# Fractional Josephson effect of a single helical hinge channel

## Premises and conventions

The elementary charge is $e>0$, and $\phi$ is the phase of the right superconductor minus that of the left. The sign of the voltage $V$ is fixed by the Josephson relation $\dot\phi=(2e/\hbar)V$, and the sign of the current $I$ by the requirement that $IV$ is the power delivered to the junction. The derivation uses these premises.

1. One helical hinge channel connects two superconducting leads. Its right movers have spin up, its left movers spin down, and both have speed $v$.
2. The leads induce a pair potential of constant modulus $\Delta>0$ in the channel, with phase $0$ for $x<0$ and phase $\phi$ beyond the barrier.
3. A barrier of length $L$ has an exchange energy $M$ that couples the two spins. The short-junction limit is $L\to0$ at fixed $\theta=ML/\hbar v>0$.
4. The phase varies slowly enough that no transition to the continuum occurs. The continuum contains no quasiparticles, and no electron enters from outside the channel and its condensates. Fermion parity is then fixed.

With the Nambu spinor $\Psi=(\psi_\uparrow,\psi_\downarrow,\psi_\downarrow^\dagger,-\psi_\uparrow^\dagger)^T$, the Hamiltonian is $\tfrac12\int\Psi^\dagger\mathcal H\Psi\,dx$ up to a constant independent of $\phi$, where

$$
\mathcal H=-i\hbar v\,\tau_z\sigma_z\partial_x-\mu\tau_z+M(x)\sigma_x+\Delta(x)\left[\cos\chi(x)\,\tau_x-\sin\chi(x)\,\tau_y\right].
$$

The Pauli matrices $\tau$ act on the particle-hole index and $\sigma$ on spin; $\chi$ is the local superconducting phase. The antiunitary operator $\Xi=\tau_y\sigma_yK$, with $K$ complex conjugation, obeys $\Xi^2=1$ and $\Xi\mathcal H\Xi^{-1}=-\mathcal H$. Eigenvalues therefore come in pairs $\pm E$, and each pair describes one fermionic level.

In the leads the substitution $\Psi\to e^{i\mu\sigma_zx/\hbar v}\Psi$ removes $\mu$, because $\sigma_z$ commutes with the pair potential. At $x=0$ this factor equals one, so $\mu$ does not enter the matching conditions below.

## Barrier matching and transmission

Inside the barrier, the terms containing $E$, $\mu$ and $\Delta$ contribute factors that tend to one as $L\to0$. What remains is

$$
-i\hbar v\,\tau_z\sigma_z\partial_x\Psi+M\sigma_x\Psi=0.
$$

Multiplication by $\tau_z\sigma_z$ and use of $\sigma_z\sigma_x=i\sigma_y$ give

$$
\partial_x\Psi=\frac{M}{\hbar v}\tau_z\sigma_y\Psi,
\qquad
\Psi(0^+)=e^{\theta\tau_z\sigma_y}\Psi(0^-).
$$

Let $u$ and $w$ denote the two-component electron and hole parts of $\Psi$. They obey

$$
u(0^+)=e^{\theta\sigma_y}u(0^-),\qquad
w(0^+)=e^{-\theta\sigma_y}w(0^-).
$$

The transmission probability $D$ refers to the barrier with normal leads. For an electron incident from the left, the amplitudes are $u(0^-)=(1,r)^T$ and $u(0^+)=(t,0)^T$. Since $e^{\theta\sigma_y}=\cosh\theta+\sigma_y\sinh\theta$, the lower component gives $r=-i\tanh\theta$. The upper component then gives

$$
t=\cosh\theta-\frac{\sinh^2\theta}{\cosh\theta}=\frac1{\cosh\theta},
\qquad D=|t|^2=\frac1{\cosh^2\theta}.
$$

The premise $\theta>0$ implies $0<D<1$.

## Bound states

For $|E|<\Delta$, write $E=\Delta\cos\beta$ with $0<\beta<\pi$. A decaying lead solution varies as $e^{-\kappa|x|}$, with $\hbar v\kappa=\Delta\sin\beta$. Let $s=\pm1$ be the eigenvalue of $\sigma_z$. On the right, the electron row of the eigenvalue equation is

$$
is\Delta\sin\beta\,u_s+\Delta e^{i\phi}w_s=\Delta\cos\beta\,u_s,
$$

so $w_s=e^{-i\phi}e^{-is\beta}u_s$. On the left the derivative has the opposite sign and the phase is zero, so $w_s=e^{is\beta}u_s$. In matrix form,

$$
w(0^-)=e^{i\beta\sigma_z}u(0^-),\qquad
w(0^+)=e^{-i\phi}e^{-i\beta\sigma_z}u(0^+).
$$

Substitution of the barrier relations gives

$$
\left[e^{-\theta\sigma_y}e^{i\beta\sigma_z}
-e^{-i\phi}e^{-i\beta\sigma_z}e^{\theta\sigma_y}\right]u(0^-)=0.
$$

Define $N=e^{-i\beta\sigma_z}e^{\theta\sigma_y}$. The bracket equals $e^{-\theta\sigma_y}e^{i\beta\sigma_z}(1-e^{-i\phi}N^2)$, and the factors in front have determinant one. Also,

$$
\det N=1,\qquad \operatorname{tr}N=2\cosh\theta\cos\beta,
\qquad \operatorname{tr}N^2=(\operatorname{tr}N)^2-2.
$$

The determinant of the bracket is therefore

$$
W(\beta,\phi)=1-e^{-i\phi}\operatorname{tr}N^2+e^{-2i\phi}
=4e^{-i\phi}\left[\cos^2\frac\phi2-\cosh^2\theta\cos^2\beta\right].
$$

Setting $W=0$ yields the pair $E=\pm\varepsilon(\phi)$, with

$$
\boxed{\varepsilon(\phi)=\Delta\sqrt D\cos\frac\phi2.}
$$

The multiplicity follows from the eigenvectors of $N^2$ with eigenvalue $e^{i\phi}$. If $\phi$ is not a multiple of $\pi$, the eigenvalues $e^{\pm i\phi}$ are distinct, and each energy has one state. If $\phi$ is an even multiple of $\pi$, then $N$ has a repeated eigenvalue $\pm1$. It is not a multiple of the identity because $\theta\ne0$, so $N$ and $N^2$ each have one eigenvector, and again each energy has one state. At $\phi=\pi$, $\operatorname{tr}N=0$, and the Cayley–Hamilton theorem gives $N^2=-1$. There are then two zero-energy solutions, which form one fermionic level.

## Absence of a continuum current

For $|E|>\Delta$, the relation $E=\Delta\cos\beta$ continues to hold with complex $\beta$. The lead solutions become propagating waves $e^{\pm ik|x|}$, and $\beta\to-\beta$ exchanges incoming and outgoing waves in both leads and both spin sectors. The matching equations therefore give

$$
\det S(E,\phi)=c(E)\frac{W(-\beta,\phi)}{W(\beta,\phi)}=c(E).
$$

Here $S$ is the scattering matrix, and $c(E)$ contains normalizations independent of $\phi$. The last equality follows because $W$ is even in $\beta$. By the Friedel formula, the phase-dependent part of the density of states is

$$
\frac1{2\pi i}\frac{\partial}{\partial E}\ln\frac{\det S(E,\phi)}{\det S(E,0)}=0.
$$

The vacuum energy of the empty continuum is consequently independent of $\phi$, and the continuum carries no equilibrium supercurrent in this model.

## Parity and the crossing

Let $a$ annihilate the Bogoliubov fermion whose signed energy is $\varepsilon(\phi)$, and let $n=a^\dagger a$. Combining the two members of the pair $\pm\varepsilon$ gives

$$
H_{\rm J}=\varepsilon(\phi)\left(a^\dagger a-\frac12\right),
\qquad
E_n(\phi)=\left(n-\frac12\right)\Delta\sqrt D\cos\frac\phi2.
$$

The states $n=0$ and $n=1$ have opposite fermion parity. They cross at $\phi=\pi$. In terms of Majorana operators $\gamma_1,\gamma_2$, with $\gamma_j^2=1$, $\gamma_1\gamma_2=-\gamma_2\gamma_1$ and $a=(\gamma_1+i\gamma_2)/2$, the Hamiltonian is

$$
H_{\rm J}=\frac{i}{2}\varepsilon(\phi)\gamma_1\gamma_2.
$$

A perturbation $\delta\mathcal H$ of the Bogoliubov Hamiltonian must obey the same particle-hole relation $\Xi\delta\mathcal H\Xi^{-1}=-\delta\mathcal H$. For a bound-state spinor $f$, antiunitarity gives

$$
\langle\Xi f|\delta\mathcal H f\rangle
=\langle\Xi\delta\mathcal H f|\Xi^2f\rangle
=-\langle\delta\mathcal H\,\Xi f|f\rangle
=-\langle\Xi f|\delta\mathcal H f\rangle=0.
$$

Thus a perturbation cannot couple the two members at the crossing and open a gap within this two-state space. A perturbation that preserves parity can change the function $\varepsilon(\phi)$. If it changes continuously with $\phi$ and leaves $\varepsilon(0)>0$ and $\varepsilon(2\pi)<0$, the intermediate value theorem still requires a zero between these phases.

Under premise 4, a state of fixed parity keeps its value of $n$ through the crossing. Its energy changes sign when $\phi$ advances by $2\pi$ and returns after an advance of $4\pi$.

The two curves cross at zero energy at $\phi=\pi$ and again at $\phi=3\pi$, and after an advance of $2\pi$ they have exchanged their values. Plotted is the energy $E_n(\phi)$ at fixed $n$, in units of $\Delta\sqrt D$, so that the curves hold for every transmission $D$ of the model. Following either curve through both crossings brings the energy back to its initial value only at $4\pi$.

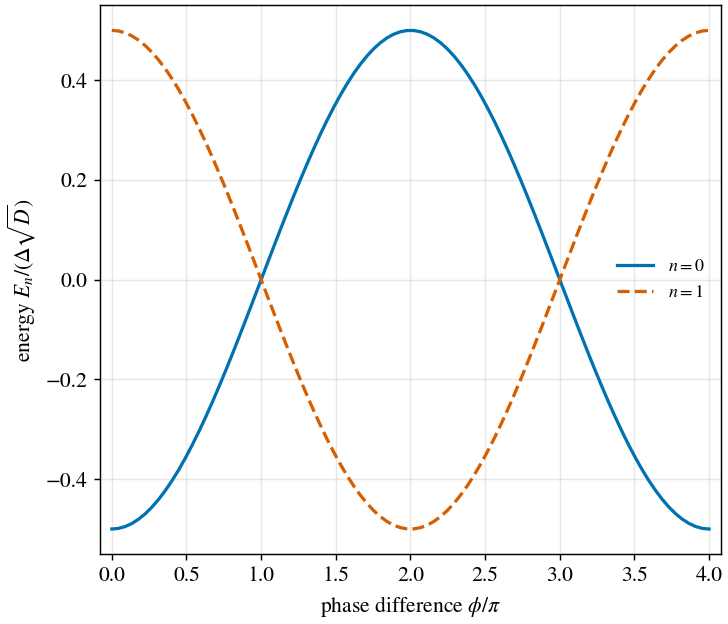

The separation from other states of the same parity follows from the level energies. For $n=0$, filling the bound level and adding a continuum quasiparticle costs at least $\Delta+\varepsilon$. For $n=1$, moving its quasiparticle to the continuum costs at least $\Delta-\varepsilon$. Adding two continuum quasiparticles costs at least $2\Delta$. Since $|\varepsilon|\le\Delta\sqrt D$, a lower bound on all these costs is

$$
G=\Delta(1-\sqrt D)>0.
$$

## Current and radiation frequency

During slow evolution, the delivered power changes the energy $E_n$ of the occupied state:

$$
IV=\frac{dE_n}{dt}=\frac{2e}{\hbar}\frac{dE_n}{d\phi}V.
$$

Hence

$$
I_n(\phi)=\frac{2e}{\hbar}\frac{dE_n}{d\phi}
=(1-2n)I_{\rm m}\sin\frac\phi2,
\qquad
\boxed{I_{\rm m}=\frac{e\Delta\sqrt D}{2\hbar}.}
$$

The sign is positive for $n=0$ and negative for $n=1$. At fixed $n$,

$$
I_n(\phi+2\pi)=-I_n(\phi),\qquad I_n(\phi+4\pi)=I_n(\phi).
$$

At constant voltage, $\phi(t)=\phi_0+(2e/\hbar)Vt$. The argument of the sine is then $\phi_0/2+eVt/\hbar$, so for $V>0$ the current oscillates at

$$
\boxed{f_{\rm J}=\frac{eV}{h}.}
$$

## Shapiro steps under voltage bias

Apply $V(t)=V_0+V_1\cos\omega t$, still at fixed parity. Integration of the Josephson relation gives

$$
\frac{\phi(t)}2=\frac{\phi_0}2+\frac{eV_0t}\hbar+z\sin\omega t,
\qquad z=\frac{eV_1}{\hbar\omega}.
$$

The Jacobi–Anger expansion turns the current into

$$
I_n(t)=(1-2n)I_{\rm m}\sum_{k=-\infty}^{\infty}J_k(z)
\sin\left[\frac{\phi_0}2+\left(\frac{eV_0}\hbar+k\omega\right)t\right].
$$

A term has a nonzero time average only if its frequency vanishes. This requires $V_0=m\hbar\omega/e$ with integer $m$ and selects $k=-m$. Since $J_{-m}(z)=(-1)^mJ_m(z)$,

$$
\overline{I_n}=(1-2n)(-1)^mI_{\rm m}J_m(z)\sin\frac{\phi_0}2.
$$

As $\phi_0$ varies, the mean current at this voltage covers an interval of width

$$
\delta I_m=2I_{\rm m}|J_m(z)|.
$$

This interval is the Shapiro step under voltage bias. Label voltages by the $2\pi$-periodic Josephson sequence $V_q=q\hbar\omega/(2e)$. The condition above means $m=q/2$, so the odd-$q$ steps are missing:

$$
\boxed{\delta I=0\quad\text{for }V_0=\frac{q\hbar\omega}{2e},\ q\text{ odd}.}
$$

The sign reversal of the current gives the same conclusion directly. At odd $q$, one drive period advances $\phi$ by $2\pi q$ and reverses $I_n$. The contributions of two successive periods cancel.

## Numerical illustration: a model Bi nanowire hinge junction

Consider a model Bi nanowire junction in which one helical hinge channel carries the current. The induced gap is an assumed $\Delta=$ 0.5 meV, the barrier transmission an assumed $D=$ 0.5, the channel speed an assumed $v=$ 5 × 10⁵ m/s, and the barrier length an assumed $L=$ 20 nm. The chemical potential within the barrier is assumed to lie at the crossing of the two hinge branches.

The transmission formula gives $\theta=\operatorname{arcosh}(1/\sqrt D)=$ 0.881 and an exchange energy $M=\theta\hbar v/L=$ 14.5 meV. The ratio $\Delta L/(\hbar v)$ is 0.0304; the short-junction formulas set it to zero.

The largest bound-state energy is $\Delta\sqrt D=$ 0.354 meV, and the current amplitude is $I_{\rm m}=$ 43.0 nA. At a constant voltage of 0.01 mV, the current oscillates at $f_{\rm J}=$ 2.42 GHz.

Now replace the constant bias by a drive of frequency $\omega/2\pi=$ 1 GHz and amplitude $V_1=$ 0.005 mV, for which $z=$ 1.21. The voltages and step widths are as follows.

| $q$ | $V_q$ (mV) | Step width (nA) |
|---|---|---|
| 1 | 0.00207 | 0 |
| 2 | 0.00414 | 43.1 |
| 3 | 0.00620 | 0 |
| 4 | 0.00827 | 13.9 |

The excitation bound is $G=$ 0.146 meV. It exceeds ten times $e(V_0+V_1)$ at every voltage in the table, while the absence of transitions remains premise 4. These currents and voltages are results of the model with its assumed parameters.